\section*{Static-field indistinguishability and the resolving power needed for CO$^+$ in a $^{28}$Si$^+$ beam}

\subsection*{Premises and conventions}

Ions of mass $m$ and charge $q>0$ have the mass-to-charge ratio $\mu=m/q$. They move without collisions, at non-relativistic speed, in prescribed fields that are continuously differentiable in position. Index 1 denotes $^{28}$Si$^+$ and index 2 denotes $^{12}$C$^{16}$O$^+$, with $\rho=\mu_2/\mu_1>1$.

The analyser is a static magnet with field $\mathbf B(\mathbf r)=b\,\mathbf g(\mathbf r)$, where $b$ is the adjustable setting and $\mathbf g$ a fixed dimensionless pattern, followed by fixed apertures. Both species enter with the same distribution of positions, directions and kinetic energy per charge $U$, and this distribution is the same in all scans. Two species are called separated if no setting $b$ transmits ions of both.

\subsection*{Statements}

\textbf{1. Indistinguishability.} Ions with equal $\mu$ that start at the same point with the same velocity vector follow identical paths in any prescribed static electric and magnetic fields. No arrangement of such fields and fixed apertures separates them.

\textbf{2. Resolving power.} The transmitted fraction of either species is one function $T(u)$ of $u=b^2/\mu$. Let $T$ be positive for $u_-<u<u_+$, with $u_->0$, and zero elsewhere, and define
\begin{equation}
R=\frac{u_++u_-}{2(u_+-u_-)} .
\label{eq:R}
\end{equation}
The species are separated if and only if
\begin{equation}
R\ \ge\ R_{\min}=\frac{\bar\mu}{|\mu_1-\mu_2|},\qquad \bar\mu=\frac{\mu_1+\mu_2}{2}.
\label{eq:Rmin}
\end{equation}

\textbf{3. Inversion.} Let $f$ be the CO$^+$ share of the ion current entering the analyser, and let $I(b)$ be the transmitted current. The centroid field $b_c$ of a scan is defined by
\begin{equation}
b_c^2=\frac{\int b^2 I\,d(b^2)}{\int I\,d(b^2)} .
\label{eq:cent}
\end{equation}
If $b_1$ is the centroid field of a pure $^{28}$Si$^+$ beam, $b_m$ that of the mixed beam and $\kappa=(b_m/b_1)^2$, then
\begin{equation}
f=\frac{\kappa-1}{(\rho-1)(1+\rho-\kappa)} .
\label{eq:f}
\end{equation}

\subsection*{Data}

The following readings are made for this exercise and rounded as data are. Their errors are independent, and the stated standard uncertainties include rounding.

\begin{center}
\begin{tabular}{lll}
Reading & Value (mT) & Uncertainty (mT)\\ \hline
Lower edge $b_-$, pure $^{28}$Si$^+$ & 437.9 & 0.1\\
Upper edge $b_+$, pure $^{28}$Si$^+$ & 441.5 & 0.1\\
Centroid $b_1$, pure $^{28}$Si$^+$ & 439.712 & 0.002\\
Centroid $b_m$, mixed beam & 439.740 & 0.002
\end{tabular}
\end{center}

The atomic masses are 27.97693 amu for $^{28}$Si, 12 amu for $^{12}$C and 15.99491 amu for $^{16}$O. The molecular mass is taken as the sum of the atomic masses, one electron mass is subtracted for each ion, and the masses are treated as free of error. The unknowns are $R$ and $f$.

\subsection*{Proofs}

\textbf{Statement 1.} Newton's law with the Lorentz force reads
\begin{equation}
\frac{d\mathbf v}{dt}=\frac{1}{\mu}\left[\mathbf E(\mathbf r)+\mathbf v\times\mathbf B(\mathbf r)\right],\qquad \frac{d\mathbf r}{dt}=\mathbf v .
\label{eq:motion}
\end{equation}
Mass and charge enter through $\mu$ alone. Equal $\mu$ and equal initial $\mathbf r$ and $\mathbf v$ therefore give the same initial-value problem, whose solution is unique for continuously differentiable fields. Each aperture then passes both ions or stops both.

\textbf{Statement 2.} In the magnet the speed is constant, $v=\sqrt{2U/\mu}$. With arc length $s=vt$ and unit tangent $\hat{\mathbf t}=\mathbf v/v$, Eq.~\eqref{eq:motion} becomes
\begin{equation}
\frac{d\hat{\mathbf t}}{ds}=\frac{b}{\mu v}\,\hat{\mathbf t}\times\mathbf g
=\frac{b}{\sqrt{2\mu U}}\,\hat{\mathbf t}\times\mathbf g .
\label{eq:path}
\end{equation}
For a given entrance condition and $b>0$, the path depends on $b$ and $\mu$ through $b^2/\mu$. Averaging over the common entrance distribution gives $T(b^2/\mu)$ for both species.

Species $i$ is transmitted for $\mu_iu_-<b^2<\mu_iu_+$. The two intervals are disjoint if and only if $\mu_2u_-\ge\mu_1u_+$, that is, $u_+/u_-\le\rho$. The function $(a+1)/[2(a-1)]$ decreases for $a>1$. It equals $R$ at $a=u_+/u_-$ and $R_{\min}$ at $a=\rho$, which proves Eq.~\eqref{eq:Rmin}.

\textbf{Statement 3.} The transmitted current is proportional to $(1-f)\,T(b^2/\mu_1)+f\,T(b^2/\mu_2)$. Substituting $b^2=\mu_iu$ shows that species $i$ contributes to the denominator of Eq.~\eqref{eq:cent} in proportion to $\mu_i$, and to the numerator in proportion to $\mu_i^2$. Dividing by the result for $f=0$ gives
\begin{equation}
\kappa=\frac{1-f+f\rho^2}{1-f+f\rho}
=1+\frac{f\rho(\rho-1)}{1-f+f\rho} .
\label{eq:kappa}
\end{equation}
Solving this linear equation for $f$ yields Eq.~\eqref{eq:f}. For $\rho=1$ it gives $\kappa=1$ whatever $f$ is, so the centroid then carries no information on the mixture, in accord with Statement 1.

\subsection*{Propagation of errors}

For the pure beam $b_\pm^2=\mu_1u_\pm$, so Eq.~\eqref{eq:R} becomes
\begin{equation}
R=\frac{b_+^2+b_-^2}{2(b_+^2-b_-^2)} .
\label{eq:Rdata}
\end{equation}
Its derivatives with respect to $b_+$ and $b_-$ are $-2b_+b_-^2/(b_+^2-b_-^2)^2$ and $2b_-b_+^2/(b_+^2-b_-^2)^2$. For an uncertainty $\sigma_e$ of each edge, the first-order result is
\begin{equation}
\sigma_R=\frac{2b_+b_-\sqrt{b_+^2+b_-^2}}{(b_+^2-b_-^2)^2}\,\sigma_e .
\label{eq:sR}
\end{equation}

For an uncertainty $\sigma_c$ of each centroid field, differentiating Eq.~\eqref{eq:f} and $\kappa=(b_m/b_1)^2$ gives, also to first order,
\begin{equation}
\sigma_f=G\,\sigma_\kappa,\quad
G=\frac{\rho}{(\rho-1)(1+\rho-\kappa)^2},\quad
\sigma_\kappa=2\kappa\,\sigma_c\sqrt{\frac{1}{b_1^2}+\frac{1}{b_m^2}} .
\label{eq:sf}
\end{equation}

The amplification $G$ is tied to the required resolving power. For $0\le f\le1$, Eq.~\eqref{eq:kappa} gives $1\le\kappa\le\rho$, hence $1\le1+\rho-\kappa\le\rho$. Both $G$ and $R_{\min}=(\rho+1)/[2(\rho-1)]$ therefore lie between $1/[\rho(\rho-1)]$ and $\rho/(\rho-1)$, and they differ by at most a factor $\rho^2$. A small mass difference thus raises the required resolving power and the error of the inferred share together.

\subsection*{Inferred values}

The masses give $\rho-1$ = 643 parts per million and $R_{\min}$ = 1556. The edges give
\begin{equation}
R=61.1\pm2.4 .
\end{equation}
This lies below $R_{\min}$ by more than five standard uncertainties, so the analyser does not separate the species. Separation would need a resolving power larger by a factor of 25.

Measured in $b^2$, the part of the $^{28}$Si$^+$ passband that also transmits CO$^+$ is
\begin{equation}
\omega=\frac{b_+^2-\rho b_-^2}{b_+^2-b_-^2}=1-(\rho-1)\left(R-\tfrac12\right),\qquad \sigma_\omega=(\rho-1)\,\sigma_R ,
\end{equation}
which gives $\omega$ = 0.9611 $\pm$ 0.0015.

How far must the resolving power rise before the two passbands no longer overlap? The figure shows $\omega$ against $R$ at the fixed mass ratio of the two ions, $\rho-1$ = 643 parts per million, with $\omega$ set to zero where the passbands are disjoint. At the analyser's $R$ = 61.1 nearly the whole passband is shared, and the overlap vanishes only at $R_{\min}$ = 1556.

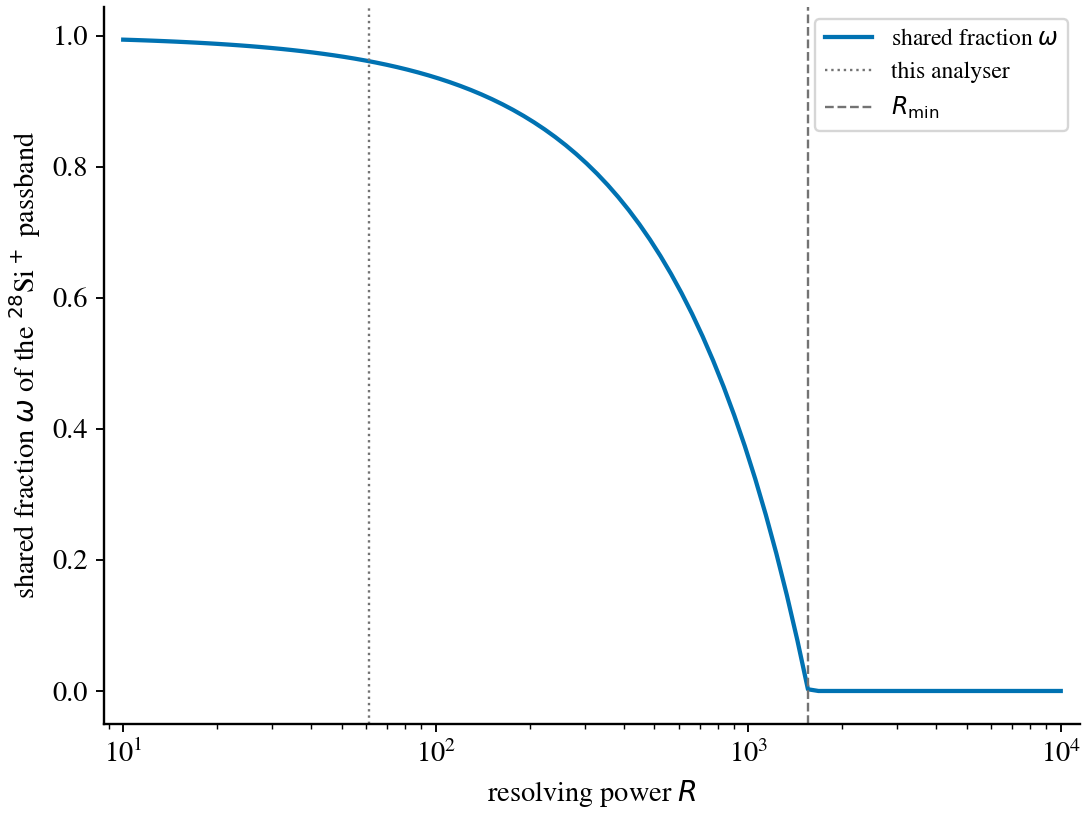

The centroid fields give $\kappa-1$ = 127 parts per million, with an uncertainty of 13 parts per million. With $G$ = 1555, the CO$^+$ share of the entering current is
\begin{equation}
f=0.198\pm0.020 .
\end{equation}
The share exceeds five times its standard uncertainty. The scan therefore reveals the CO$^+$ content of a beam that the same analyser cannot purify in the sense defined above.